Thermal smearing of the depletion edges in a thin n-type layer

The sheet electron density of an epitaxial layer gives its residual doping once the electrons lost to the surface and to the substrate have been counted. We first count them on the assumption that both depletion zones end sharply, and then drop that assumption.

Premises

The layer occupies 0 < x < d and has permittivity ε and a uniform net donor density N, with all donors and acceptors ionized. It is in equilibrium at temperature T, holes are left out, and q is the elementary charge. The band bending V(x) is defined so that qV is the height of the conduction band edge above its position in neutral material with the same Fermi level. The boundary values V(0) = V_s and V(d) = V_b are positive and fixed. Thus V_b is the part of the junction potential that falls inside the layer. The substrate acts through V_b, and its own carriers are not counted.

With n(x) the electron density, Poisson's equation is εV″ = q(N − n). Integrating across the layer gives the sheet density

n_s = ∫ n dx = Nd − (ε/q)[V′(d) − V′(0)].   (1)

The problem is therefore to find the two boundary slopes.

Where the sharp edge enters

Assume n = 0 in two zones of widths W_s and W_b, with n = N and V = 0 between them. In the surface zone V = qN(W_s − x)²/(2ε), and the substrate zone is of the same form. Hence W_i = √(2εV_i/(qN)) for i = s, b. The slopes have magnitudes qNW_i/ε, and (1) becomes

n_s = Nd − √(2εN/q) (√V_s + √V_b).   (2)

This holds for d ≥ d₀ = W_s + W_b. In a thinner layer, where (2) would be negative, the zones overlap and this model makes the layer insulating.

Dropping the assumption

Let the electrons instead obey nondegenerate Boltzmann statistics, n = N exp(−u), where u = qV/(kT) and k is Boltzmann's constant. Measure distance by ξ = x/L, with the Debye length L = √(εkT/(q²N)). Poisson's equation becomes

d²u/dξ² = 1 − exp(−u).

Take the layer thick enough that u has its minimum u_m > 0 in the interior. Multiplying by du/dξ and integrating from that minimum gives

½ (du/dξ)² = g(u) − g(u_m),   g(u) = u − 1 + exp(−u).

The slope is negative at the surface and positive at the substrate. Since (ε/q)V′ = NL du/dξ, equation (1) yields

n_s = Nd − NL Σ_i √(2[g(u_i) − g(u_m)]),   (3)

where u_i = qV_i/(kT). The distances from the minimum to the two boundaries add up to d, which fixes u_m:

d/L = Σ_i ∫ du/√(2[g(u) − g(u_m)]),   (4)

each integral running from u_m to u_i.

Now suppose that the interior is nearly neutral, u_m ≪ 1, and that both boundaries are strongly depleted, u_i ≫ 1. Omitting g(u_m) ≈ u_m²/2 and exp(−u_i) from (3) leaves

n_s = Nd − √(2εN/q) [√(V_s − kT/q) + √(V_b − kT/q)].   (5)

Each potential in (2) is reduced by kT/q. In units of kT/q, the reduction is the integral of exp(−u) from 0 to ∞, which equals 1: the electrons that the sharp edge leaves out lower ½(du/dξ)² at each boundary from u_i to u_i − 1. Expanding (5) to first order in kT/(qV_i) gives the first correction to (2),

Δn_s = (εkT/q²)(1/W_s + 1/W_b).   (6)

It is positive, so the sharp edge overstates the loss of electrons. The charge of each zone is lowered by the fraction kT/(2qV_i), and Δn_s is independent of d.

Size for InP on Fe-doped InP

Take d = 5 μm, N = 5 × 10¹⁴ cm⁻³ and T = 300 K, with the compiled static dielectric constant 12.34 of InP (Rakita 2019). We assume V_s = 0.4 V and V_b = 0.5 V, so the results below belong to this model of the two boundaries.

The sharp-edge widths are W_s = 1.04 μm and W_b = 1.17 μm, and L = 188 nm. Of the Nd = 2.50 × 10¹¹ cm⁻² net donors, (2) leaves n_s = 1.39 × 10¹¹ cm⁻² with a free electron. Equation (6) adds 3.2 × 10⁹ cm⁻², or 2.3 percent.

Solving (4) numerically gives u_m = 6.7 × 10⁻⁴. The terms omitted in reaching (5) are then g(u_m) = 2.2 × 10⁻⁷, exp(−u_s) = 1.9 × 10⁻⁷ and exp(−u_b) = 4.0 × 10⁻⁹, all negligible beside the 1 that was kept.

The error carries over to the doping deduced from a sheet density. If the corrected n_s is inserted in (2), which is quadratic in √N, the apparent donor density N_a obeys

√(N_a/N) = [d₀ + √(d₀² + 4d n_s/N)]/(2d),

with d₀ evaluated at the true N. Here N_a = 5.08 × 10¹⁴ cm⁻³, too high by 1.7 percent.

The relative correction grows as the layer is thinned at fixed N. The table gives n_s in cm⁻², and its last row is for d = d₀.

d (μm)     Sharp edge (2)     Corrected (5)     Full (3) and (4)
5.00       1.39 × 10¹¹       1.43 × 10¹¹       1.43 × 10¹¹
3.00       3.94 × 10¹⁰       4.26 × 10¹⁰       4.27 × 10¹⁰
2.21       0                  3.25 × 10⁹        5.70 × 10⁹

At d = d₀ the minimum has risen to u_m = 1.52, so the premise u_m ≪ 1 is lost and (5) falls below the full result. The electron density there still peaks at 0.22 N. At the thickness where (2) declares the layer insulating, it thus retains a sheet density of 5.2 percent of Nd₀.

The sheet density n_s is plotted against d for the same N, T, V_s and V_b, with (2) and (5) set to zero where they would be negative and the full results of the table's last two rows shown as points. Above d₀ the two lines are parallel, with (5) higher by 3.25 × 10⁹ cm⁻². The full result lies almost on the corrected line at d = 3.00 μm, but clearly above it at d₀ = 2.21 μm, where the sharp-edge line reaches zero.

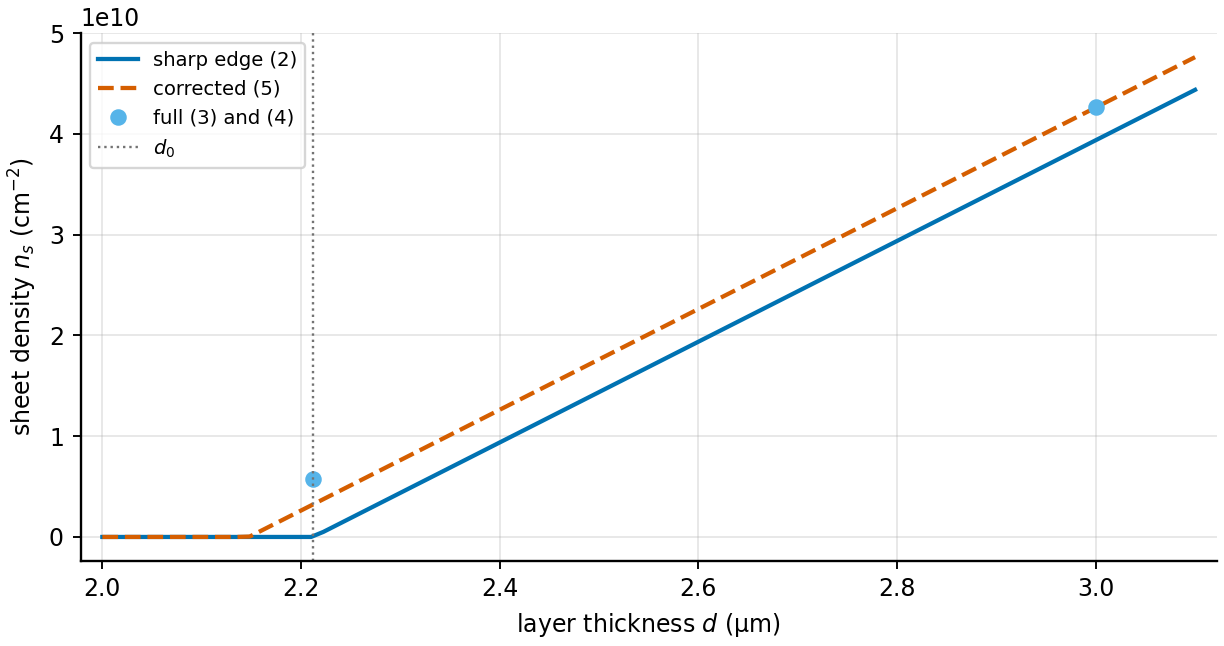

